Energy criterion for closing a sinusoidal gap between thick wafers

Two wafers with a wavy gap between them release surface energy when they bond, but they must deform elastically to meet. This page derives both energies for a gap of amplitude h and wavelength L and finds the largest amplitude at which complete contact lowers the total energy.

1. Premises and conventions

(a) Geometry. The coordinate x runs along the interface, and nothing depends on the second in-plane coordinate y. When the undeformed wafers just touch along the crests, the gap is

  g(x) = h(1 − cos kx),  k = 2π/L.  (1)

The amplitude h is thus half the peak-to-valley height. It describes the gap, to which both surfaces may contribute.

(b) Small slope. We take kh ≪ 1 and use linear elasticity. Boundary conditions are applied on the mean plane of each surface, and the contact area is taken equal to its projection on that plane.

(c) Thick wafers. L is short compared with the thickness of either wafer, and each wafer is treated as a half-space in plane strain (εyy = 0).

(d) Material. Wafer i = 1, 2 is homogeneous, isotropic and initially free of stress, with Young's modulus Eᵢ and Poisson ratio νᵢ, where −1 < νᵢ < 1/2. A surface film is added in section 7.

(e) Interface. A closed interface carries normal stress of either sign and no shear stress. Closing a unit area releases the work of adhesion W = γ₁ + γ₂ − γ₁₂ > 0, where γ₁ and γ₂ are the surface free energies and γ₁₂ is the interface free energy. No force acts across an open gap.

(f) Loading. There is no external load and no gas in the gap, and the temperature is constant.

In each wafer, z is the depth measured from its own surface, so a positive displacement uz points into that wafer. Stresses σ are positive in tension and the contact pressure p is positive in compression. Angle brackets ⟨ ⟩ denote the average over one wavelength.

2. Stress in one wafer under a sinusoidal pressure

We first load a single half-space with the pressure p = p₀ cos kx and drop the wafer index. The equilibrium equations are satisfied identically if the stresses derive from an Airy function φ:

  σxx = ∂²φ/∂z²,  σzz = ∂²φ/∂x²,  σxz = −∂²φ/∂x∂z.

For a homogeneous isotropic solid, compatibility of the strains requires ∇⁴φ = 0. Inserting φ = Φ(z) cos kx gives

  (d²/dz² − k²)² Φ = 0,

whose solutions are exp(±kz) and z exp(±kz). The stresses must vanish at great depth, which leaves Φ = (A + Bz) exp(−kz).

Two surface conditions fix A and B. The normal stress at z = 0 is −k²A cos kx and must equal −p₀ cos kx, so A = p₀/k². The shear stress at z = 0 is k(B − kA) sin kx and must vanish by premise (e), so B = kA. Differentiating φ then gives

  σxx = −p₀ (1 − kz) exp(−kz) cos kx,
  σzz = −p₀ (1 + kz) exp(−kz) cos kx,  (2)
  σxz = −p₀ kz exp(−kz) sin kx.

3. Displacement of the surface

In plane strain σyy = ν(σxx + σzz). Hooke's law therefore reads

  εxx = [(1 + ν)/E] [(1 − ν)σxx − νσzz],
  εzz = [(1 + ν)/E] [(1 − ν)σzz − νσxx],
  εxz = [(1 + ν)/E] σxz.

With the stresses (2), the normal strains are

  εxx = −[(1 + ν)p₀/E] (1 − 2ν − kz) exp(−kz) cos kx,
  εzz = −[(1 + ν)p₀/E] (1 − 2ν + kz) exp(−kz) cos kx.  (3)

We integrate εzz = ∂uz/∂z with uz → 0 at great depth and obtain

  uz = [(1 + ν)p₀/(Ek)] (2 − 2ν + kz) exp(−kz) cos kx.

At z = 0 this is the surface displacement

  u(x) = (2c p₀/k) cos kx,  c = (1 − ν²)/E.  (4)

The surface moves in phase with the pressure, and the material enters through the single compliance c.

4. Pressure that closes the gap

By action and reaction, both wafers feel the same pressure p(x). Their surface displacements u₁ and u₂ each widen the gap, while a rigid approach δ of the two wafers narrows it. Complete contact means

  g(x) + u₁(x) + u₂(x) − δ = 0 for all x.

Without external load the mean pressure is zero, so p is a sum of harmonics. By (4), each harmonic produces a displacement of the same wavelength and phase, with zero mean. Averaging the contact condition gives δ = h, and what remains is

  u₁ + u₂ = h cos kx.

The right side contains one harmonic, so the pressure contains that one alone: p = P cos kx. We define the contact modulus E* by

  1/E* = c₁ + c₂ = (1 − ν₁²)/E₁ + (1 − ν₂²)/E₂.  (5)

Adding (4) for the two wafers gives 2P/(E*k) = h, or

  P = E*kh/2 = πE*h/L.  (6)

The closed interface is under compression P at the former crests and under tension P at the former troughs.

5. Stored elastic energy

The energy of an elastic body does not depend on the loading path, so we may raise the amplitude a of u₁ + u₂ slowly from 0 to h. At each stage the pressure is (E*ka/2) cos kx by (6). An increment da moves the surfaces by da cos kx in total. Since ⟨cos² kx⟩ = 1/2, the work per unit area is (E*ka/4) da. Integration from 0 to h gives the stored energy per unit area,

  U = E*kh²/8 = πE*h²/(4L).  (7)

The same result follows from the energy density in the bulk, which also shows where the energy resides. In one wafer that density is

  w = (σxx εxx + σzz εzz + 2σxz εxz)/2.

Inserting (2) and (3) and averaging over x, we find that the terms linear in kz cancel:

  ⟨w⟩ = [(1 + ν)p₀²/(2E)] (1 − 2ν + 2k²z²) exp(−2kz).

The integrals of exp(−2kz) and of 2k²z² exp(−2kz) over all depths both equal 1/(2k). One wafer therefore stores

  ∫⟨w⟩ dz = c p₀²/(2k)  (8)

per unit area. Adding the two wafers with p₀ = P gives P²/(2E*k) = E*kh²/8, in agreement with (7).

Starting the depth integral at z = d and dividing by (8) gives the fraction of a wafer's energy that lies deeper than d:

  Q(d) = [1 + (kd + k²d²)/(1 − ν)] exp(−2kd).  (9)

The depth of the strained zone is thus set by 1/k = L/(2π), which is why premise (c) compares the wafer thickness with L.

6. The criterion

The reference state is the pair of undeformed wafers touching along the crests. It has no contact area and no elastic energy. Going from it to complete contact stores U and releases W, so the free energy per unit area changes by

  ΔF = πE*h²/(4L) − W.

Complete contact lies below the reference state if and only if ΔF < 0, that is,

  h < h_c,  h_c = √[4WL/(πE*)].  (10)

For h > h_c the reference state has the lower energy of the two. Hence (10) is a necessary condition for complete contact to lie below every other state of the pair, partly closed states included.

The critical amplitude grows as √(WL/E*): doubling it takes four times the work of adhesion or four times the wavelength. At fixed amplitude, (10) is equivalent to L > πE*h²/(4W), so it is the short wavelengths that fail the criterion. Inserting h_c into (6) gives the stress amplitude at the threshold,

  P_c = 2√(πE*W/L).  (11)

7. A softer film on one wafer

Let the top layer of wafer 2, of thickness t, be a firmly attached film with Poisson ratio ν₂ and modulus E_f < E₂. The coated wafer is still linear, uniform along x and symmetric under x → −x. A pressure p₀ cos kx therefore still produces a displacement of the form (4), with a compliance c₂′ that now depends on k. The work done is c₂′p₀²/(2k), and (5) to (7), (10) and (11) hold with c₂′ in place of c₂.

The theorem of minimum complementary energy bounds c₂′. It states that, among all stress fields in equilibrium with given surface tractions, the true field has the least elastic energy.

For an upper bound, we use the field (2) as a trial field in the coated wafer. The share 1 − Q(t) of its energy lies in the film and is multiplied by E₂/E_f, while the rest is unchanged. For a lower bound, we use the true field of the coated wafer as a trial field in the uncoated one. Replacing the film by the stiffer substrate material lowers the energy of that field, yet the result cannot fall below (8). Together these give

  c₂ ≤ c₂′ ≤ c₂ {1 + (E₂/E_f − 1)[1 − Q(t)]}.  (12)

8. Illustration: lithium niobate on oxidized silicon

Take two wafers, each 500 µm thick, with a gap waviness of wavelength L = 20 µm and an oxide of thickness t = 200 nm on the silicon.

Lithium niobate (wafer 1) is represented by an isotropic, purely elastic model solid with assumed values E₁ = 200 GPa and ν₁ = 0.25. The oxide is a model film with an assumed modulus E_f = 70 GPa and is assumed to share the Poisson ratio of its substrate. The work of adhesion is assumed to be W = 0.1 J/m². The results below belong to this model.

For silicon (wafer 2) we use the compiled values C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (Oses 2018). To meet premise (d), the model replaces the cubic crystal by the isotropic solid with the orientation-averaged stiffness (Voigt average). Its bulk and shear moduli are

  κ = (C₁₁ + 2C₁₂)/3 = 97.8 GPa,
  G = (C₁₁ − C₁₂ + 3C₄₄)/5 = 68.0 GPa.

These give E₂ = 9κG/(3κ + G) = 166 GPa and ν₂ = (3κ − 2G)/[2(3κ + G)] = 0.218.

With the oxide first given the stiffness of the silicon, (5), (10) and (11) yield

  E* = 95.8 GPa,  h_c = 5.16 nm,  P_c = 77.6 MPa.

The slope at the threshold is kh_c = 0.0016, consistent with premise (b). The wafers are 25 wavelengths thick, and by (9) the fraction of the energy deeper than one wavelength is 2.2 × 10⁻⁴ in wafer 1 and 2.1 × 10⁻⁴ in wafer 2, consistent with premise (c).

For the softer oxide, (9) gives 1 − Q(t) = 0.0428. By (12), the film raises the compliance of wafer 2 by at most 5.9 %. The critical amplitude of the oxidized pair therefore lies between 5.16 nm and 5.24 nm.

A waviness of amplitude 3 nm stores between 0.0328 and 0.0339 J/m² when flattened. This is less than W, so complete contact lowers the energy of the pair. An amplitude of 8 nm stores between 0.233 and 0.241 J/m². This exceeds W, so complete contact is energetically unfavourable.

The critical amplitude h_c is plotted against the wavelength L for both bounds in (12), with W = 0.1 J/m², t = 200 nm and the moduli held fixed; complete contact lowers the energy below the lower curve and raises it above the upper one. The lower bound grows as √L and reaches the marked amplitudes of 3 nm and 8 nm at L = 6.8 µm and 48 µm. The two bounds separate at short wavelengths, where the oxide holds much of the elastic energy of wafer 2, and merge once the strained depth L/(2π) far exceeds t.

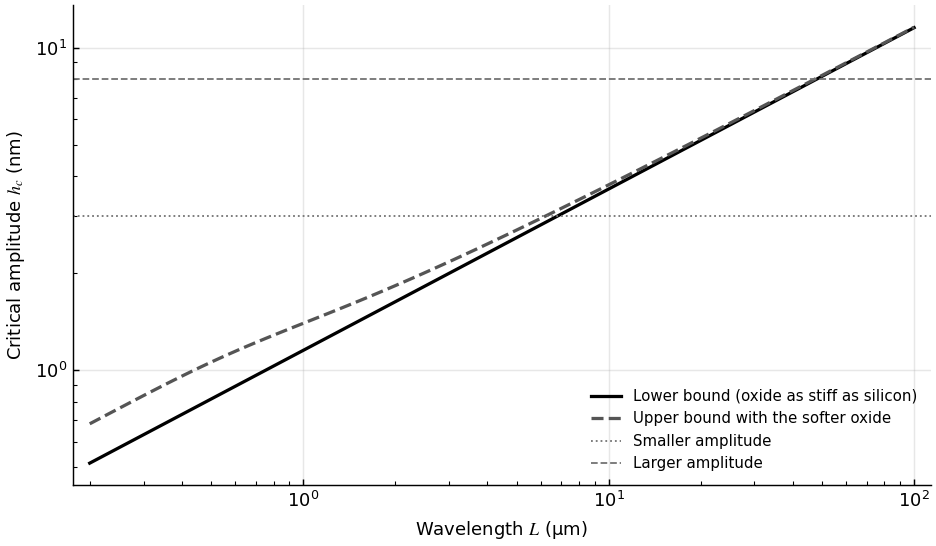

